Reading ligand packing and hydroxyl uptake from an ALD growth cycle

THE PROBLEM

An aluminium oxide film grows from trimethylaluminium, Al(CH₃)₃, and water. A microbalance gives two mass gains per unit area:

P = gain during the metal pulse and the purge after it
Q = gain over the whole cycle, metal pulse plus water pulse

An optical measurement gives the thickness per cycle, h. The wafer temperature rises from run A to run C. The readings below were made for this exercise and rounded as data are.

Run | P (amu/nm²) | Q (amu/nm²) | h (nm)
A | 197 | 213 | 0.118
B | 183 | 187 | 0.103
C | 172 | 161 | 0.090

One amu/nm² is 1.66 × 10⁻¹⁰ g/cm².

Stated errors, as standard deviations that include the rounding:
• σ = 1 amu/nm² for each P and each Q
• σ_h = 0.001 nm for each h
• σ_ε = 2 % for the calibration factor of the balance, which is shared by all P and Q

All these errors are independent of one another. The methyl group is modelled as a disc of assumed radius r = 0.20 nm.

Find the hydroxyls that react per unit area, the methyl groups that remain, how closely those groups are packed, and the film density. Then decide which of the two surface densities accounts for the fall in growth from A to C.

PREMISES

1. A methyl group that leaves during the metal pulse takes the hydrogen of one surface hydroxyl and departs as methane.
2. The purge removes methane and unreacted precursor. No aluminium leaves the surface afterwards.
3. The water pulse removes the remaining methyl groups and returns the surface to its state before the metal pulse. A whole cycle therefore adds film of composition AlO₁.₅ per aluminium atom.
4. The remaining methyl groups lie side by side on a flat surface as equal discs that do not overlap.
5. One film density ρ serves all three runs.

Let c_M be the aluminium atoms added per unit area, c_OH the hydroxyls that react, and c_L the methyl groups left after the metal pulse. Hydroxyls that do not react are not part of c_OH.

THE MODEL

Each aluminium atom brings three methyl groups, and c_OH of them leave. Hence c_L = 3c_M − c_OH, or

c_M = (c_L + c_OH)/3.

For a precursor MLₙ the same count gives c_M = (c_L + c_OH)/n.

Equal discs in a plane are packed most densely in the hexagonal arrangement. Its unit cell is a rhombus of side 2r and angle 60°, with area (2r)² sin 60° = 2√3 r² and one disc per cell. Therefore

c_L ≤ c_max = 1/(2√3 r²) = 7.22 nm⁻².

With M the film mass per mole of aluminium, the thickness per cycle is

h = c_M M/(ρN_A) = (c_L + c_OH) M/(3ρN_A).

FROM MASSES TO SURFACE DENSITIES

Three masses are needed:

m_T = 72.087 amu for Al(CH₃)₃
m_G = 16.043 amu for CH₄
m_F = M/N_A = 50.980 amu for AlO₁.₅

The metal pulse adds c_M precursor units and loses c_OH methane molecules. The whole cycle adds c_M film units:

P = c_M m_T − c_OH m_G
Q = c_M m_F

Solving these, and then using c_L = 3c_M − c_OH, gives

c_M = Q/m_F
c_OH = (m_T Q/m_F − P)/m_G
c_L = P/m_G − (m_T − 3m_G) Q/(m_F m_G)

The results, all in nm⁻², are:

Run | c_M | c_OH | c_L
A | 4.18 | 6.49 | 6.04
B | 3.67 | 5.08 | 5.93
C | 3.16 | 3.47 | 6.01

A sign to understand: the water pulse changes the mass by Q − P, which is 16 amu/nm² in run A and −11 amu/nm² in run C. The negative value fits the model. From the two mass equations,

Q − P = c_OH m_G − c_M (m_T − m_F),

which is negative when c_OH/c_M is below (m_T − m_F)/m_G = 1.32. Run C has c_OH/c_M = 1.10. Its water pulse takes away more mass as methyl groups than it adds as oxygen and hydrogen.

HOW RANDOM ERRORS CARRY THROUGH

The surface densities are linear in P and Q. For each one, square the two coefficients, multiply by σ² and add:

σ²(c_OH) = (σ/m_G)² [1 + (m_T/m_F)²]
σ²(c_L) = (σ/m_G)² [1 + ((m_T − 3m_G)/m_F)²]

These give σ(c_OH) = 0.108 nm⁻² and σ(c_L) = 0.0689 nm⁻² in each run.

The two errors are linked, because both densities come from the same readings. Multiplying the coefficients in pairs gives the covariance

cov(c_OH, c_L) = −(σ/m_G)² [1 + m_T(m_T − 3m_G)/m_F²].

Dividing by the two standard deviations gives a correlation of −0.870. A reading error that raises c_OH thus tends to lower c_L. Their sum is 3c_M, with error 3σ/m_F = 0.0588 nm⁻². This is smaller than the error of either part, so the readings fix the sum better than its division into hydroxyls and ligands.

IS ONE LIGAND DENSITY ENOUGH?

Suppose c_L is the same in all three runs. Its three estimates have equal random errors, so their least-squares value is the plain mean, 5.99 nm⁻². The scatter about it is measured by

χ² = Σ(c_L,i − mean)²/σ²(c_L) = 1.36.

Three values minus one fitted mean leave two degrees of freedom. For Gaussian errors the probability of at least this much scatter is exp(−χ²/2) = 0.51. The data give no reason to reject a common c_L.

CALIBRATION ERROR

A wrong calibration multiplies every P and Q by one factor. The formulas for c_M, c_OH and c_L then carry the same factor. Averaging over runs reduces the random part but leaves this shared part unchanged:

random error of the mean c_L: σ(c_L)/√3 = 0.0398 nm⁻²
calibration error: σ_ε c_L = 0.120 nm⁻²
combined in quadrature: 0.126 nm⁻²

The calibration part is the larger one, so repeating runs with the same balance factor cannot bring the error below it.

The share of the metal uptake that comes from hydroxyls is free of this factor:

f = c_OH/(c_L + c_OH) = (m_T − m_F P/Q)/(3m_G).

It depends on the readings through P/Q. To first order, its random error is

σ(f) = [m_F P/(3m_G Q)] σ √(1/P² + 1/Q²).

Run A gives f = 0.518 ± 0.0068, and run C gives f = 0.366 ± 0.0096.

HOW CLOSELY ARE THE LIGANDS PACKED?

Define the packing fraction relative to the hexagonal limit:

θ = c_L/c_max = 2√3 r² c_L = 0.830 ± 0.017.

The quoted error contains the balance errors, with r held at its assumed value. A small change δr adds a relative change 2δr/r to θ. The gap between c_L and c_max is 9.7 combined errors, so for this radius the surface is below close packing.

The bound can also be read backwards. Discs at the inferred density can avoid overlap if

r ≤ 1/√(2√3 c_L) = 0.220 nm.

A larger assumed radius would contradict the fitted c_L.

FILM DENSITY

Since c_M M/N_A = Q, the thickness formula becomes h = Q/ρ. Summing over the runs gives

ρ = ΣQ/Σh = 3.00 g/cm³.

To first order, its relative error follows from the three Q, the three h and the shared calibration:

(σ_ρ/ρ)² = 3σ²/(ΣQ)² + 3σ_h²/(Σh)² + σ_ε².

Thus σ_ρ = 0.063 g/cm³.

CHECK AND VERDICT

Put the common c_L, the c_OH of each run and ρ back into h = (c_L + c_OH)m_F/(3ρ). The calibration factor cancels, because the surface densities and ρ all carry it. The model returns 0.118 nm for A, 0.104 nm for B and 0.0891 nm for C. The largest difference from a thickness reading is 1.3 σ_h.

Now compare A with C, using the separate values of each run. Differences between two runs have random errors √2 times those of one run:

fall in c_OH: 3.02 ± 0.15 nm⁻²
fall in c_L: 0.035 ± 0.097 nm⁻²

The change in c_L is smaller than its own error. The change in c_OH is 20 times its error. Each reacted hydroxyl per nm² contributes 0.00942 nm to the thickness per cycle, from the factor m_F/(3ρ). The fall in c_OH therefore accounts for 0.0285 nm. The readings fall by 0.028 nm.

In this data set, growth falls because fewer hydroxyls react, while the ligand density stays constant within error.

The steric limit also sets a ceiling. With the c_OH of run A and ligands at c_max, the model would give 0.129 nm per cycle.

Can the change in hydroxyl uptake alone explain the fall in growth? The plot shows h against c_OH, with the three readings as points and the model as lines for the common c_L = 5.99 nm⁻² and for c_max at r = 0.20 nm, both with ρ = 3.00 g/cm³. From A to C the readings descend close to the line of common c_L, and all three lie below the line for close-packed ligands.

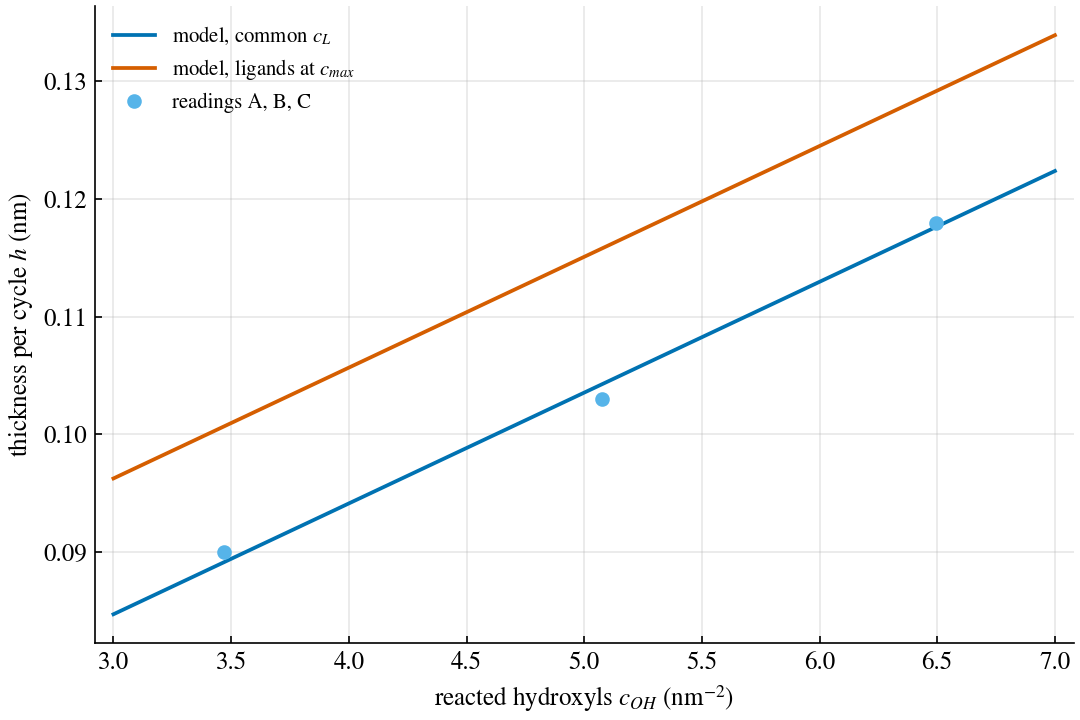

INFERRED PARAMETERS

The errors below combine the random and calibration parts.

c_L = 5.99 ± 0.13 nm⁻², common to the three runs
c_OH = 6.49 ± 0.17 nm⁻² in A
c_OH = 5.08 ± 0.15 nm⁻² in B
c_OH = 3.47 ± 0.13 nm⁻² in C
θ = 0.830 ± 0.017, for the assumed r
ρ = 3.00 ± 0.063 g/cm³